# Scanning the core radius without repeated diagonalization

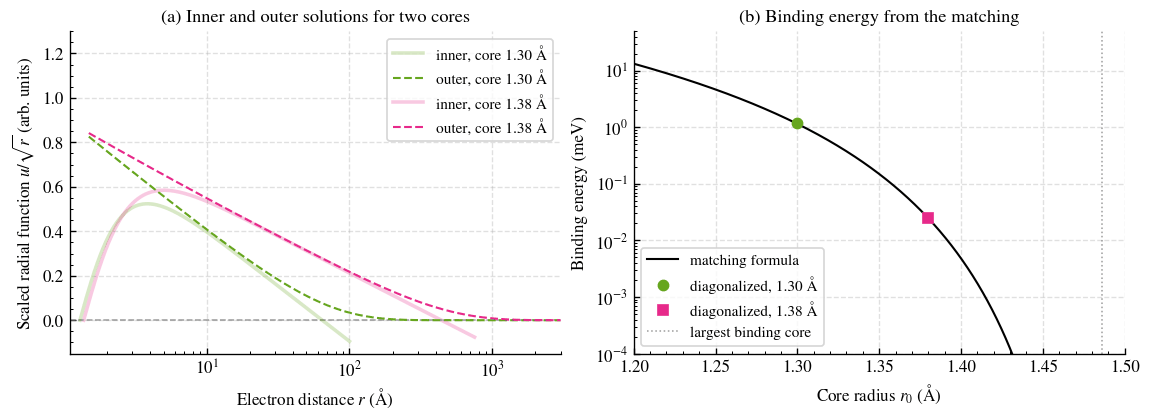

Hi Nokuthula,

Yes, you can skip the diagonalization at each core radius. Do it once at 1.30 Å, then get the other weak bindings from zero-energy runs.

The model is one electron outside a hard core, held by a dipole and a polarizability roughly like those of methyl iodide. The core radii are our choice, so these are not binding energies of the real molecule.

In panel (a), each pale solid curve starts at the core and is integrated outward at zero energy. Each dashed curve decays correctly but leaves out polarization. Matching makes the two agree where polarization has faded and the binding energy doesn't matter yet: find the stretch where each pair runs together.

The dashed curve depends on distance only through $\kappa r$, where $1/\kappa$ is the decay length. On the logarithmic axis, changing $\kappa$ therefore slides it sideways, apart from its overall height. The solid curve's outer zero crossing tells you how far to slide: $\kappa$ is inversely proportional to that crossing distance $r_n$. Since the binding energy is $E_b\propto\kappa^2$,

$$\frac{E_b(1.30)}{E_b(1.38)}=\left[\frac{r_n(1.38)}{r_n(1.30)}\right]^2 .$$

Read the two crossings. I get a distance ratio of about 6.8, so the binding should drop by a factor of about 46. Now divide the heights of the two markers in panel (b), which come from full diagonalization. They give nearly the same factor, for a core change of only 0.08 Å.

Two settings to watch:

- **Outer limit of the run:** go past the crossing. It moves out without bound as the core approaches the dotted line in (b), so a fixed limit will eventually miss it.
- **Smallest core:** the crossing must lie well out on the straight part of the solid curve. Stronger binding pulls it inward, so recheck by diagonalization towards the left of (b).

And don't count the crossing as a node of the bound state: the dashed tails never change sign.

Best,
Mateo